# The tricritical point of the Blume–Capel model in mean-field theory

I take a lattice of $N$ sites with $z$ nearest neighbours each, spins $s_i=0,\pm1$, and the Hamiltonian

$$H=-J\sum_{\langle ij\rangle}s_is_j+D\sum_i s_i^2-B\sum_i s_i .$$

Each of the $Nz/2$ bonds is counted once, and $J>0$. The field $B$ is measured as an energy and is zero unless I say otherwise. For $D>0$ the singlet $s=0$ of an isolated ion lies a distance $D$ below the doublet $s=\pm1$. With $k$ for Boltzmann's constant, my reduced variables are

$$t=\frac{kT}{zJ},\qquad d=\frac{D}{zJ},\qquad b=\frac{B}{zJ}.$$

By the Gibbs–Bogoliubov inequality, $\langle H\rangle-TS$ evaluated with any trial distribution is an upper bound on the free energy. I define mean-field theory as the minimum of this bound over distributions in which the spins are independent and identically distributed. Every result below rests on that premise.

## Problem 1. The free energy

*Reduce the trial free energy per site to a function of the magnetisation $m=\langle s\rangle$.*

**Solution.** A one-site distribution is fixed by $m$ and $Q=\langle s^2\rangle$. Its probabilities are $p_\pm=(Q\pm m)/2$ and $p_0=1-Q$, with $|m|\le Q\le1$. Independence gives $\langle s_is_j\rangle=m^2$, so the free energy per site, in units of $zJ$, is

$$\phi=-\frac{m^2}{2}+dQ-bm+t\sum_s p_s\ln p_s . \tag{1}$$

For $t>0$ this is convex in $Q$ at fixed $m$. The minimum, $\partial\phi/\partial Q=0$, requires $p_+p_-=p_0^2e^{-2d/t}$. I satisfy this condition by writing $p_\pm=p_0\,e^{-d/t\pm x}$, which defines $x$, and I abbreviate

$$w=\tfrac12 e^{d/t}=\tfrac12 e^{D/kT}.$$

Normalisation gives $p_0=w/(w+\cosh x)$, and therefore

$$m=M(x)\equiv\frac{\sinh x}{w+\cosh x},\qquad Q=\frac{\cosh x}{w+\cosh x}. \tag{2}$$

The first relation reads $\sinh x-m\cosh x=wm$. Its left side equals $\sqrt{1-m^2}\,\sinh(x-\operatorname{artanh}m)$, so the inverse is

$$x(m)=\operatorname{artanh}m+\operatorname{arsinh}\frac{wm}{\sqrt{1-m^2}} . \tag{3}$$

Next I insert $\sum_s p_s\ln p_s=\ln p_0-(d/t)Q+mx$ into (1). The terms in $Q$ cancel and leave

$$\phi(m)=\phi_0-bm-\frac{m^2}{2}+t\,I(m), \tag{4}$$

$$\phi_0=-t\ln\left(1+\frac1w\right),\qquad I(m)=mx-\ln\frac{w+\cosh x}{1+w}.$$

The derivative of the logarithm in $I$ with respect to $x$ is $m$, so $I'(m)=x(m)$, with $I(0)=0$. The stationary points of (4) thus obey the equation of state

$$b=t\,x(m)-m . \tag{5}$$

At $b=0$ the function $\phi$ is even, and I restrict myself to $m\ge0$.

## Problem 2. The Landau expansion

*Expand $\phi$ through sixth order in $m$.*

**Solution.** Dividing the series of $\sinh x$ by that of $w+\cosh x$, I find $M=c_1x+c_3x^3+c_5x^5+\dots$ with

$$c_1=\frac1{1+w},\qquad c_3=\frac{w-2}{6(1+w)^2},\qquad c_5=\frac{w^2-13w+16}{120(1+w)^3}.$$

Reversion of the series gives

$$x=\frac{m}{c_1}-\frac{c_3}{c_1^4}\,m^3+\frac{3c_3^2-c_1c_5}{c_1^7}\,m^5+\dots$$

I integrate this to get $I(m)$ and substitute in (4):

$$\phi=\phi_0-bm+\frac{a_2}{2}m^2+\frac{a_4}{4}m^4+\frac{a_6}{6}m^6+O(m^8), \tag{6}$$

$$a_2=t(1+w)-1,\qquad a_4=\frac{t(1+w)^2(2-w)}{6},$$

$$a_6=\frac{t(1+w)^3(3w^2-9w+8)}{40}.$$

The quadratic in $a_6$ has a negative discriminant, so $a_6>0$ for every $w$. The coefficient $a_4$ is positive for $w<2$ and negative for $w>2$.

## Problem 3. The critical line

*Locate the phase boundary from the global minimum of $\phi$, and show that the transition is continuous for $w\le2$.*

**Solution.** I work at fixed $w$, that is, along the ray $d=t\ln 2w$ in the $(d,t)$ plane. On such a ray $I(m)$ does not depend on $t$. By (4), a magnetised state lies below the state $m=0$ when $tI(m)<m^2/2$ for some $m$. Each ray therefore crosses the phase boundary once, and the system is ordered for

$$t<t^*(w)=\sup_{0<m\le1}\frac{m^2}{2I(m)} . \tag{7}$$

Equation (3) shows that $x(m)$ increases with $w$ at fixed $m>0$. So does its integral $I(m)$, and hence $t^*$ decreases as $w$ increases.

To find the supremum I need the curvature of $M$. From (2),

$$M'(x)=\frac{1+w\cosh x}{(w+\cosh x)^2},\qquad M''(x)=\frac{(w^2-2-w\cosh x)\sinh x}{(w+\cosh x)^3}. \tag{8}$$

For $x>0$ the bracket in the numerator of $M''$ is smaller than $w^2-2-w=(w-2)(w+1)$. For $w\le2$ the function $M$ is therefore strictly concave on $x>0$. It follows that $x(m)>(1+w)m$ and $I(m)>(1+w)m^2/2$ for all $m>0$. The supremum in (7) is approached as $m\to0$ and equals $1/(1+w)$, which is the condition $a_2=0$.

Below this temperature, concavity gives the equation $m=M(m/t)$ a single positive root, which shrinks to zero as $t\to t^*$. The transition is continuous. In the original variables the critical line is

$$\frac{zJ}{kT}=1+\frac12e^{D/kT},\qquad w\le2 . \tag{9}$$

Solved for $d$, it covers $1/3\le t<1$:

$$d_c(t)=t\ln\frac{2(1-t)}{t},\qquad d_c'(t)=\ln\frac{2(1-t)}{t}-\frac1{1-t}.$$

On this interval $d_c'\le2\ln2-3/2<0$. The critical temperature thus falls steadily as $D$ increases, starting from $kT=zJ$ at $D\to-\infty$.

## Problem 4. Where the critical line ends

*Show that the transition is of first order for $w>2$. Find the point where its character changes, and the behaviour of the jump in $m$ near that point.*

**Solution.** For $w>2$ the quartic term of $I(m)$ is negative. The ratio $m^2/2I$ then rises above $1/(1+w)$ as $m$ leaves zero. It falls again near $m=1$, because there $I$ stays finite while $I'=x$ diverges. The supremum is attained at some $m_0$ strictly between 0 and 1, and $t^*>1/(1+w)$.

At $t^*$ I therefore have $a_2>0$. The state $m=0$ is still a local minimum, it is degenerate with the minimum at $m_0$, and the magnetisation jumps. The continuation of the curve $a_2=0$ to $w>2$ lies inside the ordered region and is no phase boundary.

The two kinds of transition meet at the tricritical point, where $a_2=a_4=0$. This means $w=2$, so that $t_t=1/3$ and $d_t=2t_t\ln2$:

$$kT_t=\frac{zJ}{3},\qquad D_t=\frac23\ln2\;zJ . \tag{10}$$

Numerically $d_t$ = 0.462. At this point $a_6=9/20$, and the populations are $p_0=2/3$ and $p_\pm=1/6$.

At $w=2$ the ratio in (7) lies below its supremum for every $m>0$. By continuity $m_0\to0$ as $w\to2$ from above, so I may use (6) there. The conditions $\phi(m_0)=\phi_0$ and $\phi'(m_0)=0$ become

$$a_2+\tfrac12a_4m_0^2+\tfrac13a_6m_0^4=0,\qquad a_2+a_4m_0^2+a_6m_0^4=0 .$$

Subtracting one from the other, and using $a_4\simeq-(w-2)/2$, I obtain to leading order

$$m_0^2=-\frac{3a_4}{4a_6}\simeq\frac56(w-2),\qquad a_2=\frac{3a_4^2}{16a_6}\simeq\frac5{48}(w-2)^2 .$$

The distance from the curve $a_2=0$ is of second order in $w-2$. The first-order line therefore joins the critical line with a common tangent.

A barrier separates the two degenerate minima of the free energy on the first-order line, and it shrinks as $w$ falls towards 2. I plot $\phi-\phi_0$ from the full expression (4) at $b=0$ for $w$ = 10, 5, 3 and 2, each at its own transition temperature $t^*(w)$. The ordered minimum moves inwards from $m_0$ = 0.937 at $w$ = 10 to 0.676 at $w$ = 3, and at the tricritical point it has merged with $m=0$ into a single flat minimum that rises as $m^6$.

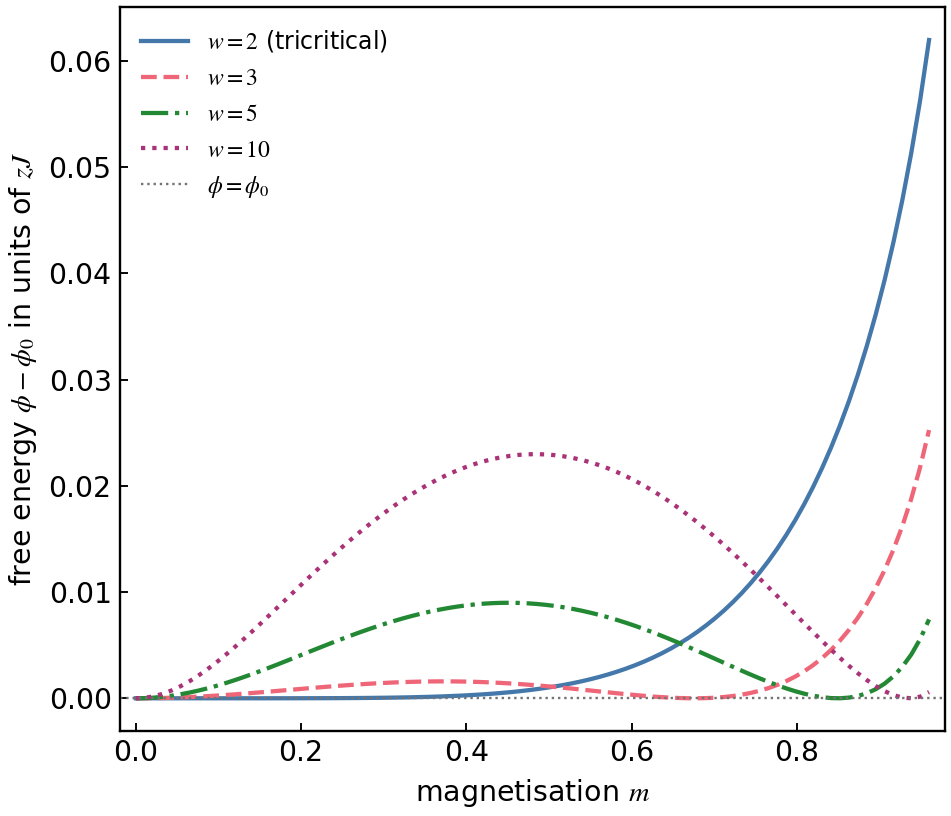

## Problem 5. The first-order line down to zero temperature

*Give the first-order line in parametric form and find its end at $T=0$.*

**Solution.** At coexistence (5) gives $tx=m_0$, and (4) gives $tI=m_0^2/2$. Dividing the second relation by the first eliminates $t$ and leaves $I=m_0x/2$, or

$$G(x)\equiv\frac{x\sinh x}{2(w+\cosh x)}-\ln\frac{w+\cosh x}{1+w}=0 . \tag{11}$$

Here $G(0)=G'(0)=0$ and $G''=xM''/2$. For $w>2$, equation (8) shows that $M''$ changes sign once, from positive to negative. Since $G\to-\infty$ at large $x$, equation (11) has a single positive root. From that root I get

$$m_0=M(x),\qquad t=\frac{m_0}{x},\qquad d=t\ln2w . \tag{12}$$

Solving (11) numerically for four values of $w$ gives the following points, listed after the tricritical point.

| $w$ | $kT/zJ$ | $D/zJ$ | jump $m_0$ |
|---|---|---|---|
| 2 | 1/3 | 0.4621 | 0 |
| 3 | 0.2642 | 0.4734 | 0.676 |
| 5 | 0.2105 | 0.4846 | 0.849 |
| 10 | 0.1646 | 0.4931 | 0.937 |
| 50 | 0.1083 | 0.4990 | 0.989 |

At $t=0$ I return to (1), which reduces to $-m^2/2+dQ$. For $d>0$ the best choice is $Q=m$. The remaining function $-m^2/2+dm$ is concave, so its minimum lies at an end of the interval $0\le m\le1$. The singlet state $m=0$ has energy 0, and the saturated state $m=1$ has energy $d-1/2$. They cross at

$$D=\frac{zJ}{2}. \tag{13}$$

To see how the line approaches this point, I put $x=m/t$ in (4), which gives the free energy of the ordered state as

$$\phi=d-\frac12+\frac{(1-m)^2}{2}-t\ln\left(1+e^{-(m-d)/t}+e^{-2m/t}\right).$$

For small $t$ and $d$ near $1/2$, equation (2) gives $1-m\simeq e^{-(1-d)/t}$, so the square is of second order in this exponential. To first order the two competing free energies are

$$\phi\simeq d-\tfrac12-t\,e^{-(1-d)/t},\qquad \phi_0\simeq-2t\,e^{-d/t}.$$

Equating them, I find $d\simeq\tfrac12-t\,e^{-1/(2t)}$. The first-order line reaches $T=0$ at $D=zJ/2$, and it does so from smaller $D$.

## Problem 6. The tricritical exponents

*Set $d=d_t$ and $\tau=1-T/T_t$. Find the exponents defined by $m\propto\tau^\beta$, $C\propto\tau^{-\alpha}$ and $\partial m/\partial b\propto|\tau|^{-\gamma}$ at zero field, and by $b\propto m^\delta$ at $\tau=0$. Here $C$ is the heat capacity per site.*

**Solution.** On this path $t=(1-\tau)/3$ and $w=\tfrac12e^{d_t/t}=2(1+2\tau\ln2)+O(\tau^2)$. To first order in $\tau$,

$$a_2=-A\tau,\qquad A=1-\tfrac43\ln2,\qquad a_4=-2\tau\ln2 .$$

The constant $A$ = 0.0758 is positive. For small $\tau<0$ I have $w<2$ and $a_2>0$, so the system is disordered. For small $\tau>0$ it is ordered, and $m$ solves

$$a_2+a_4m^2+a_6m^4+O(m^6)=0 .$$

Balancing the first and third terms gives $m^2\propto\tau^{1/2}$. The second term and the remainder are then of order $\tau^{3/2}$ and drop out against $\tau$ in the limit. With $a_6=9/20$,

$$m\simeq\left(\frac{20A}{9}\right)^{1/4}\tau^{1/4},\qquad\beta=\frac14 . \tag{14}$$

At $\tau=0$ both $a_2$ and $a_4$ vanish, and the equation of state becomes

$$b\simeq\frac9{20}m^5,\qquad\delta=5 . \tag{15}$$

Inserting (14) in (6), I get the singular part of the free energy on the ordered side:

$$\phi-\phi_0\simeq-\frac{(A\tau)^{3/2}}{3\sqrt{a_6}} .$$

The heat capacity is $C/k=-t\,\partial^2\phi/\partial t^2$ at fixed $d$, which tends to $-3\,\partial^2\phi/\partial\tau^2$ near $t=1/3$. Hence

$$\frac Ck\simeq\frac{\sqrt5}{2}A^{3/2}\,\tau^{-1/2},\qquad\alpha=\frac12 . \tag{16}$$

This divergence belongs to the ordered side. Above $T_t$ the free energy is $\phi_0$, which is analytic, and $C$ stays finite.

The inverse susceptibility is $\phi''(m)\simeq a_2+5a_6m^4$. It equals $A|\tau|$ above $T_t$ and four times this expression below, so $\gamma=1$. The four exponents satisfy $\alpha+2\beta+\gamma=2$ and $\gamma=\beta(\delta-1)$.

## Problem 7. A singlet–doublet Ni²⁺ magnet

*Model a Ni²⁺ magnet as a lattice of $S=1$ ions whose singlet lies below the doublet by $D/k$ = 10 K. Assume Ising exchange $-JS_i^zS_j^z$ between nearest neighbours and an assumed coordination number $z$ = 6. (a) Find the tricritical temperature and coupling. (b) Classify the behaviour according to $J$. (c) Two hypothetical samples with this splitting order at 9 K and at 5 K. Find the coupling and the order of the transition for each, and any latent heat.*

**Solution.** The single-ion term is $D(S^z)^2$. Every term of the Hamiltonian commutes with every $S_i^z$, so I can replace these operators by their eigenvalues $s_i=0,\pm1$ and use the results above. The numbers that follow are those of this model in mean-field theory.

**(a)** The ratio of the two relations in (10) does not contain $J$, so the splitting fixes the tricritical temperature:

$T_t=D/(2k\ln2)$ = 7.21 K.

The coupling that puts the magnet at this point is $zJ/k=3T_t$ = 21.6 K, or $J/k$ = 3.61 K. For that coupling, as $\tau\to0$ from the ordered side, (14) gives $m\simeq$ 0.641 $\tau^{1/4}$. The molar heat capacity from (16) is 0.194 $\tau^{-1/2}$ J/(mol K).

**(b)** By (13) the ground state is magnetised when $zJ/k$ exceeds $2D/k$ = 20 K, that is, when $J/k$ exceeds 3.33 K. I distinguish three ranges.

- For $zJ/k$ above 21.6 K, I have $d<d_t$. The first-order line lies at $t<1/3$, because $t^*$ decreases with $w$. On cooling, the magnet therefore meets the critical line (9) first and orders continuously.
- For $zJ/k$ between 20 K and 21.6 K, I have $d_t<d<1/2$. The ground state is ordered, but the critical line does not extend to these values of $d$. Order sets in through a first-order transition.
- For $zJ/k$ below 20 K, the ground state has every ion in its singlet.

**(c)** The value of $w=\tfrac12e^{D/kT}$ at the transition decides its order. A transition above $T_t$ has $w<2$ and is continuous; one below $T_t$ has $w>2$ and is of first order.

For the sample that orders at 9 K, $w$ = 1.52. The transition is continuous and has no latent heat. Equation (9) gives $zJ/k=T(1+w)$ = 22.7 K, so $J/k$ = 3.78 K.

For the sample that orders at 5 K, $w$ = 3.69, and the transition is of first order. The root of (11) is $x$ = 3.21, and (12) gives $t$ = 0.239 and $d$ = 0.479. The coupling is $zJ/k=T/t$ = 20.9 K, so $J/k$ = 3.48 K. On cooling through the transition, the magnetisation jumps from zero to $m_0$ = 0.768. By (2), the doublet population jumps with it, from $1/(1+w)$ = 0.213 to $Q$ = 0.771.

The two phases have equal free energies at coexistence, so the latent heat is the difference of their energies. The energy per site is $zJ(-m^2/2+dQ)$, and the heat absorbed per ion on warming is

$$L=zJ\left[\frac{m_0^2}{2}-d\left(Q-\frac1{1+w}\right)\right].$$

For this sample it amounts to 4.90 J per mole of ions, which corresponds to an entropy jump $L/T$ of 0.118 $k$ per ion.